Student: In local electrostatics the resonance frequency of a metal sphere cannot depend on its radius, because the problem contains no second length. How can hydrodynamics produce a size shift? And why should a number that belongs to a flat surface fix it?

Lecturer: The pressure of the electron gas brings in a speed β, and β divided by a frequency is a length. We shall find that length at a flat surface, then solve the sphere independently and compare. I use SI units and five premises.

First, the conduction electrons form a frictionless fluid of particles with charge −e and mass m. In equilibrium their density is n₀ throughout the metal and zero outside, and a rigid positive background neutralises them.

Second, their internal energy is a local, orbital-free functional of the density, ∫u(n) d³r.

Third, the surface is a hard wall: the fluid may slide along it but cannot cross it.

Fourth, the ion cores give the metal a background relative permittivity ε_b, and the host has relative permittivity ε_d. Both are real, positive and independent of frequency, and one changes into the other at the wall. A bare electron gas in vacuum has ε_b = ε_d = 1.

Fifth, the disturbance is treated to linear order and the field is quasi-static, E = −∇φ.

Oscillating quantities vary as exp(−iωt). The surface normal points out of the metal, and the mark ⊥ denotes a component or a derivative along it.

Student: You haven't said what u is. Doesn't everything hang on that?

Lecturer: One number from it enters. Write n = n₀ + n₁ and expand the energy. The term linear in n₁ integrates to zero because the number of electrons is conserved. The quadratic term is ½u″(n₀)n₁² per volume, and I define

β² = n₀u″(n₀)/m.   (1)

The Thomas–Fermi energy density, u = (3/10)(ħ²/m)(3π²)^(2/3) n^(5/3), gives β² = v_F²/3, where v_F = ħ(3π²n₀)^(1/3)/m is the Fermi velocity.

Student: That functional keeps the Fermi sphere spherical while the gas is squeezed. Without collisions, why would it stay so?

Lecturer: Then take the collisionless case. Squeeze the gas along one axis so that its density rises by the factor s = n/n₀. By Liouville's theorem the momenta along that axis grow by the same factor. Each axis initially carries the mean kinetic energy E_F/5 per electron, with E_F = mv_F²/2, so the energy per electron becomes (E_F/5)(s² + 2). Hence u = (E_F/5)(n³/n₀² + 2n), and (1) gives

β² = 6E_F/(5m) = (3/5)v_F².   (2)

For the numerical example I shall adopt this stiffness for compressions of any shape, as a premise of the model. The derivation itself holds for any β > 0.

Student: All right. Where does the equation of motion come from?

Lecturer: From a Lagrangian. Let ξ be the displacement of the fluid. The linearised continuity equation gives n₁ = −n₀∇·ξ. Introduce the polarisation of the conduction electrons, P = −en₀ξ, whose charge density is ρ = −en₁ = −∇·P, and define ω_p² = n₀e²/(ε₀m). The hard wall means P⊥ = 0 at the surface.

The kinetic energy density ½mn₀|∂ξ/∂t|² becomes |∂P/∂t|²/(2ε₀ω_p²). By (1), the compression energy density becomes β²(∇·P)²/(2ε₀ω_p²). The coupling to the potential is −∫ρφ d³r, which equals −∫P·∇φ d³r after an integration by parts with P⊥ = 0. Adding the electrostatic field term gives

L = ∫ { [|∂P/∂t|² − β²(∇·P)²]/(2ε₀ω_p²) − P·∇φ + ½ε₀ε|∇φ|² } d³r.   (3)

Here ε = ε_b in the metal, while in the host ε = ε_d and P = 0. The potential is continuous, so that the field energy is finite.

Vary P. Integrating the compression term by parts leaves a surface term proportional to δP⊥, which vanishes at the wall. The volume terms give ∂²P/∂t² = ε₀ω_p²E + β²∇(∇·P), or at frequency ω

ω²P = ε₀ω_p²∇φ + β²∇ρ.   (4)

Now vary φ. With D = ε₀εE + P, the result is ∇·D = 0 in each medium and continuity of D⊥ at the surface. Thus ∇²φ = −ρ/(ε₀ε_b) in the metal and ∇²φ = 0 in the host.

Student: Then I count three boundary conditions: φ continuous, D⊥ continuous and P⊥ = 0. Local electrostatics is already fixed by the first two. Isn't the problem overdetermined?

Lecturer: The pressure supplies a further solution to meet the third. Take the divergence of (4) and use Poisson's equation:

−ω²ρ = −ω_p²ρ/ε_b + β²∇²ρ.

This rearranges to

∇²ρ = κ²ρ,   κ = √(ω_p²/ε_b − ω²)/β.   (5)

I restrict the frequency to 0 < ω < ω_p/√ε_b, where κ is real and positive. Split the potential in the metal as φ = φ_h + φ_s, with φ_s = −ρ/(ε₀ε_bκ²). By (5), ∇²φ_s = κ²φ_s = −ρ/(ε₀ε_b). So φ_s accounts for the whole source in Poisson's equation, and the remainder φ_h is harmonic.

Insert the split into (4), with ρ = −ε₀ε_bκ²φ_s. The coefficient of ∇φ_s on the right is ε₀(ω_p² − ε_bβ²κ²), which equals ε₀ε_bω². With the abbreviation

ε_m(ω) = ε_b − ω_p²/ω²,

a negative quantity in our frequency range, we obtain

P = ε₀(ε_b − ε_m)∇φ_h + ε₀ε_b∇φ_s,   D = −ε₀ε_m∇φ_h.   (6)

The part φ_s has cancelled from D, and the harmonic part sees the Drude permittivity ε_m. If φ_d is the potential in the host, your three conditions read

φ_h + φ_s = φ_d,   (7a)

ε_m ∂⊥φ_h = ε_d ∂⊥φ_d,   (7b)

ε_b ∂⊥φ_s = (ε_m − ε_b) ∂⊥φ_h.   (7c)

There are three conditions for three functions.

Student: I still see no Feibelman parameter.

Lecturer: Let the metal fill z < 0 and apply a field along z that is uniform along the surface. Call it E_m deep in the metal and E_d in the host. Then φ_h = −E_m z up to a constant, and the solution for φ_s that stays bounded in the metal is S exp(κz). Conditions (7b) and (7c) give

E_d = ε_m E_m/ε_d,   S = (ε_b − ε_m)E_m/(ε_bκ),

and the field in the metal is E_z = E_m − κS exp(κz).

By Gauss's law the total induced charge density, conduction and bound charge together, is ε₀ dE_z/dz. The Feibelman parameter d⊥ is defined as its centroid, measured from the wall and positive towards the host:

d⊥ = ∫z (dE_z/dz) dz / ∫(dE_z/dz) dz.   (8)

Both integrals run across the whole interface. The denominator is E_d − E_m. Any jump of E_z at z = 0 adds nothing to the numerator, because of the factor z. What remains is −κ²S times the integral of z exp(κz) from −∞ to 0. That integral is −1/κ², so the numerator is S. Therefore

d⊥ = S/(E_d − E_m) = −(1/κ) ε_d(ε_b − ε_m)/[ε_b(ε_d − ε_m)].   (9)

Since ε_m < 0, both differences in parentheses are positive, and d⊥ is negative: the centroid lies inside the metal. For ε_b = ε_d = 1 the permittivities cancel, leaving

d⊥ = −β/√(ω_p² − ω²).   (10)

Student: But ρ is proportional to exp(κz) whatever the permittivities are, so its centroid is −1/κ. Why does (9) carry an extra factor?

Lecturer: Because (8) counts the bound charge as well. Just inside the wall the field is E_m − κS = ε_m E_m/ε_b, and just outside it is ε_m E_m/ε_d. The wall therefore carries a sheet of bound charge, ε₀ε_m E_m(1/ε_d − 1/ε_b) per area. The sheet changes the total charge and leaves the first moment alone. It disappears when ε_b = ε_d, and then (9) does reduce to −1/κ.

The total charge is the one to count, because (7a) says that φ_d − φ_h = S = d⊥(E_d − E_m) at the wall. So d⊥ measures the step by which the smooth inner potential fails to join the outer one. In the local theory that step is zero.

Student: That was a plane in a uniform field. On a sphere the surface is curved and the field varies along it. I won't accept carrying d⊥ over by assumption.

Lecturer: We solve the sphere from (7) directly. Let its radius be R, and let Y be a spherical harmonic of order ℓ ≥ 1. The harmonic potential regular at the centre goes as r^ℓ, and the one that decays in the host goes as r^−(ℓ+1). For φ_s = f(r)Y, the equation ∇²φ_s = κ²φ_s becomes

f″ + (2/r)f′ − ℓ(ℓ + 1)f/r² = κ²f.

Its regular solution is the modified spherical Bessel function i_ℓ(κr). A free oscillation thus has the form

φ_h = A (r/R)^ℓ Y,

φ_s = B [i_ℓ(κr)/i_ℓ(κR)] Y,

φ_d = C (R/r)^(ℓ+1) Y.

Define x = κR and g_ℓ(x) = x i_ℓ′(x)/i_ℓ(x). At r = R the three radial derivatives are ℓAY/R, g_ℓBY/R and −(ℓ + 1)CY/R. Conditions (7) become

A + B = C,

ℓε_m A = −(ℓ + 1)ε_d C,

ε_b g_ℓ B = ℓ(ε_m − ε_b)A.

The third equation gives B in terms of A, and the first then gives C. If A vanished, all three amplitudes would vanish, so we may divide the second equation by A:

ℓε_m + (ℓ + 1)ε_d [1 + ℓ(ε_m − ε_b)/(ε_b g_ℓ)] = 0.   (11)

No expansion in 1/R has been made.

Student: That is a condition for a free oscillation. Why call it a resonance?

Lecturer: Apply a uniform field E₀ by adding −E₀r cos θ to φ_d, and take ℓ = 1 with Y = cos θ. The first two equations change to A + B = C − E₀R and ε_m A = −ε_d(2C + E₀R), and the third stays as it is. Eliminating C gives ε_m A + 2ε_d(A + B) = −3ε_d E₀R. Hence A equals −3ε_d E₀R divided by the left side of (11) for ℓ = 1. The driven response diverges at the frequency of the free oscillation.

Student: Can I read the direction of the shift from (11)?

Lecturer: Yes, once you insert ε_m = ε_b − ω_p²/ω². Define

N = ℓε_b + (ℓ + 1)ε_d,   Ω_ℓ² = ℓω_p²/N,   a = (ℓ + 1)ε_d/ε_b.

Equation (11) becomes N − (ℓω_p²/ω²)(1 + a/g_ℓ) = 0. Its root ω_ℓ therefore obeys

ω_ℓ² = Ω_ℓ² [1 + a/g_ℓ(κR)],   (12)

with κ taken at ω_ℓ. The frequency Ω_ℓ solves ℓε_m + (ℓ + 1)ε_d = 0, so it is the local result, independent of R. The power series of i_ℓ has positive coefficients, so i_ℓ and its derivative are positive for x > 0, and g_ℓ > 0. Every root in our frequency range therefore lies above Ω_ℓ. The hard wall shifts the resonance to the blue.

Student: And where has d⊥ gone? Equation (12) has Bessel functions in its place.

Lecturer: It appears when we hold ℓ fixed and expand in 1/(κR), the thickness of the charged layer divided by the radius. The function i_ℓ(x) is exp(x)/(2x) times a polynomial in 1/x with constant term 1, plus a similar term containing exp(−x). Taking the logarithmic derivative gives

g_ℓ = x − 1 + O(1/x),   1/g_ℓ = 1/x + 1/x² + O(1/x³).   (13)

To first order in 1/R, replace 1/g_ℓ by 1/(κR) in (11). The combination (ε_m − ε_b)/(ε_bκ) then appears, and by (9) it equals (ε_d − ε_m)d⊥/ε_d. So

ℓε_m + (ℓ + 1)ε_d + ℓ(ℓ + 1)(ε_d − ε_m)d⊥/R = 0.   (14)

That answers your objection. The leading term of 1/g_ℓ is the same for every ℓ, and it is the one a flat layer exp(κz) would give. The curvature of the layer enters with the term 1/x², one order later. At first order, β reaches the sphere through the flat-surface length d⊥ and through nothing else.

Student: Then show me the sphere in vacuum.

Lecturer: Put ε_b = ε_d = 1, so that ε_d − ε_m = ω_p²/ω². Equation (14) reads

(2ℓ + 1) − ℓ(ω_p²/ω²)[1 − (ℓ + 1)d⊥/R] = 0,

which gives, to first order in 1/R,

ω_ℓ² = ω_p² [ℓ/(2ℓ + 1)] [1 − (ℓ + 1)d⊥/R].   (15)

Student: That isn't a solution yet. By (10), d⊥ depends on the very frequency you are looking for.

Lecturer: On the branch we are following, ω_ℓ − Ω_ℓ is of order 1/R, and d⊥ is a smooth function of frequency near Ω_ℓ. It already stands divided by R, so evaluating it at Ω_ℓ changes (15) at order 1/R². For the dipole, Ω₁ = ω_p/√3, and (10) gives d⊥ = −(β/ω_p)√(3/2). The square root of (15) is ω₁ = (ω_p/√3)(1 − d⊥/R) to first order, that is,

ω₁ = ω_p/√3 + β/(√2 R).   (16)

The plasma frequency has cancelled from the shift.

Student: For a sphere in a host, may I keep (15), replace its prefactor by Ω_ℓ² and insert d⊥ from (9)?

Lecturer: No, since (15) used the vacuum value of ε_d − ε_m. Go back to (14) and put ω = Ω_ℓ + δω. At Ω_ℓ we have ε_m = −(ℓ + 1)ε_d/ℓ, hence ε_d − ε_m = (2ℓ + 1)ε_d/ℓ. The slope there is dε_m/dω = 2ω_p²/Ω_ℓ³ = 2N/(ℓΩ_ℓ). The first-order terms of (14) are then

2N δω/Ω_ℓ + (ℓ + 1)(2ℓ + 1)ε_d d⊥/R = 0,

so that

δω/Ω_ℓ = −[(2ℓ + 1)ε_d/N] (ℓ + 1)d⊥/(2R).   (17)

Your recipe would miss the factor in square brackets, which equals 1 when ε_b = ε_d.

To evaluate (17), note that ω_p²/ε_b = Ω_ℓ²(1 + a/ℓ). At Ω_ℓ, equations (5) and (9) therefore give

κ_ℓ = (Ω_ℓ/β)√(a/ℓ),   d⊥ = −N/[(2ℓ + 1)ε_bκ_ℓ].   (18)

Substitution turns (17) into δω/Ω_ℓ = a/(2κ_ℓR), which is also what you get by expanding (12) directly. Inserting κ_ℓ and a,

δω = (β/2R) √[ℓ(ℓ + 1)ε_d/ε_b].   (19)

For the dipole this means

ω₁ = ω_p/√(ε_b + 2ε_d) + [β/(√2 R)] √(ε_d/ε_b).   (20)

The host multiplies the vacuum shift by √ε_d and the ion cores divide it by √ε_b. With both equal to 1 we recover (16).

Student: You keep discarding terms of order 1/R². How large are they within this model?

Lecturer: Carry the expansion one step further. Put η = 1/g_ℓ and t = 1/(κ_ℓR). Equation (12) says ω² = Ω_ℓ²(1 + aη). Inserting this into (5) gives β²κ² = Ω_ℓ²(a/ℓ − aη), or

κ = κ_ℓ√(1 − ℓη).

Since η = t to leading order, 1/x = t + ℓt²/2 + O(t³). Then (13) gives η = t + (1 + ℓ/2)t² + O(t³). Finally expand ω_ℓ/Ω_ℓ = √(1 + aη) as 1 + aη/2 − a²η²/8 and collect powers of t:

ω_ℓ − Ω_ℓ = δω [1 + (1 + ℓ/2 − a/4)t + O(t²)].   (21)

The three parts of the coefficient come from the curvature of the layer, the frequency dependence of κ and the square root. So (15), (16) and (20) are the leading terms of an expansion in 1/(κ_ℓR), under the five premises, and (21) gives their first correction.

For the dipole we can also solve (12) without expanding. Here i₁(x) = (x cosh x − sinh x)/x². The derivative of the numerator is x sinh x, so

g₁(x) = x²/(x coth x − 1) − 2,   (22)

and (12) becomes an equation in elementary functions for ω₁.

Student: Then let us have numbers, for a gold sphere in alumina.

Lecturer: We represent it by a model metal sphere in a model oxide, with round assumed parameters, so the results belong to the model and are not data for gold or alumina. Assume n₀ = 6 × 10²² cm⁻³, the free-electron mass, ε_b = 9 and ε_d = 3. Take the radius R = 3 nm and β from (2).

The density gives ħω_p = 9.10 eV and v_F = 1.40 × 10⁶ m/s, hence β = 1.09 × 10⁶ m/s. The local dipole resonance lies at

ħΩ₁ = ħω_p/√(ε_b + 2ε_d) = 2.348 eV.

By (18) the charged layer has the decay length 1/κ₁ = 0.373 nm, and the Feibelman parameter is d⊥ = −0.207 nm. The centroid lies closer to the wall than 1/κ₁ because of the sheet of bound charge. The expansion parameter is t = 0.124.

The bracketed factor in (17) is 0.60. With it, (17) and (20) give the same first-order blue shift,

ħδω = 97.3 meV.

A bare sphere in vacuum with the same β and R would shift by 168.5 meV according to (16). The two permittivities multiply that by √(ε_d/ε_b) = 0.577.

Student: And how does the first order compare with the unexpanded equation at this radius?

Lecturer: The correction in (21) is 16.6 percent of δω and raises the shift to 113.4 meV. Solving (12) numerically with (22) gives 116.4 meV, so the first-order term supplies 84 percent of the shift and the second-order term most of the rest. The dipole resonance of the model sphere moves from the local value of 2.348 eV to 2.446 eV at first order in d⊥/R, and to 2.465 eV without the expansion.

The blue shift ħ(ω₁ − Ω₁) is plotted against the radius for the same n₀, β, ε_b = 9 and ε_d = 3, with our sphere of R = 3 nm marked; local electrostatics would give zero at every radius. The first-order shift (20) falls as 1/R and approaches the unexpanded solution of (12) as the sphere grows. For smaller spheres it increasingly underestimates the shift, and the correction in (21) recovers most of the difference.

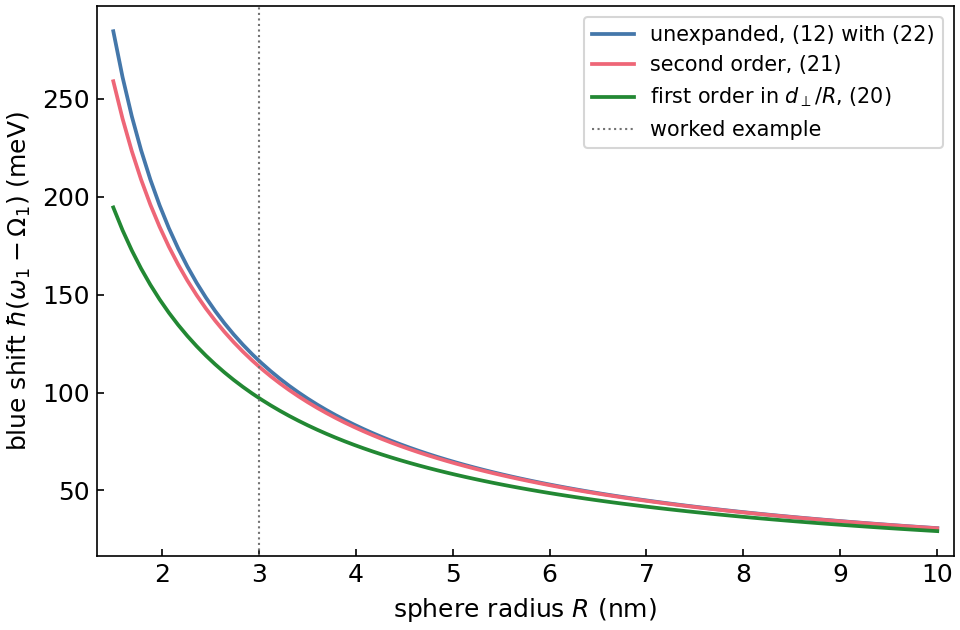

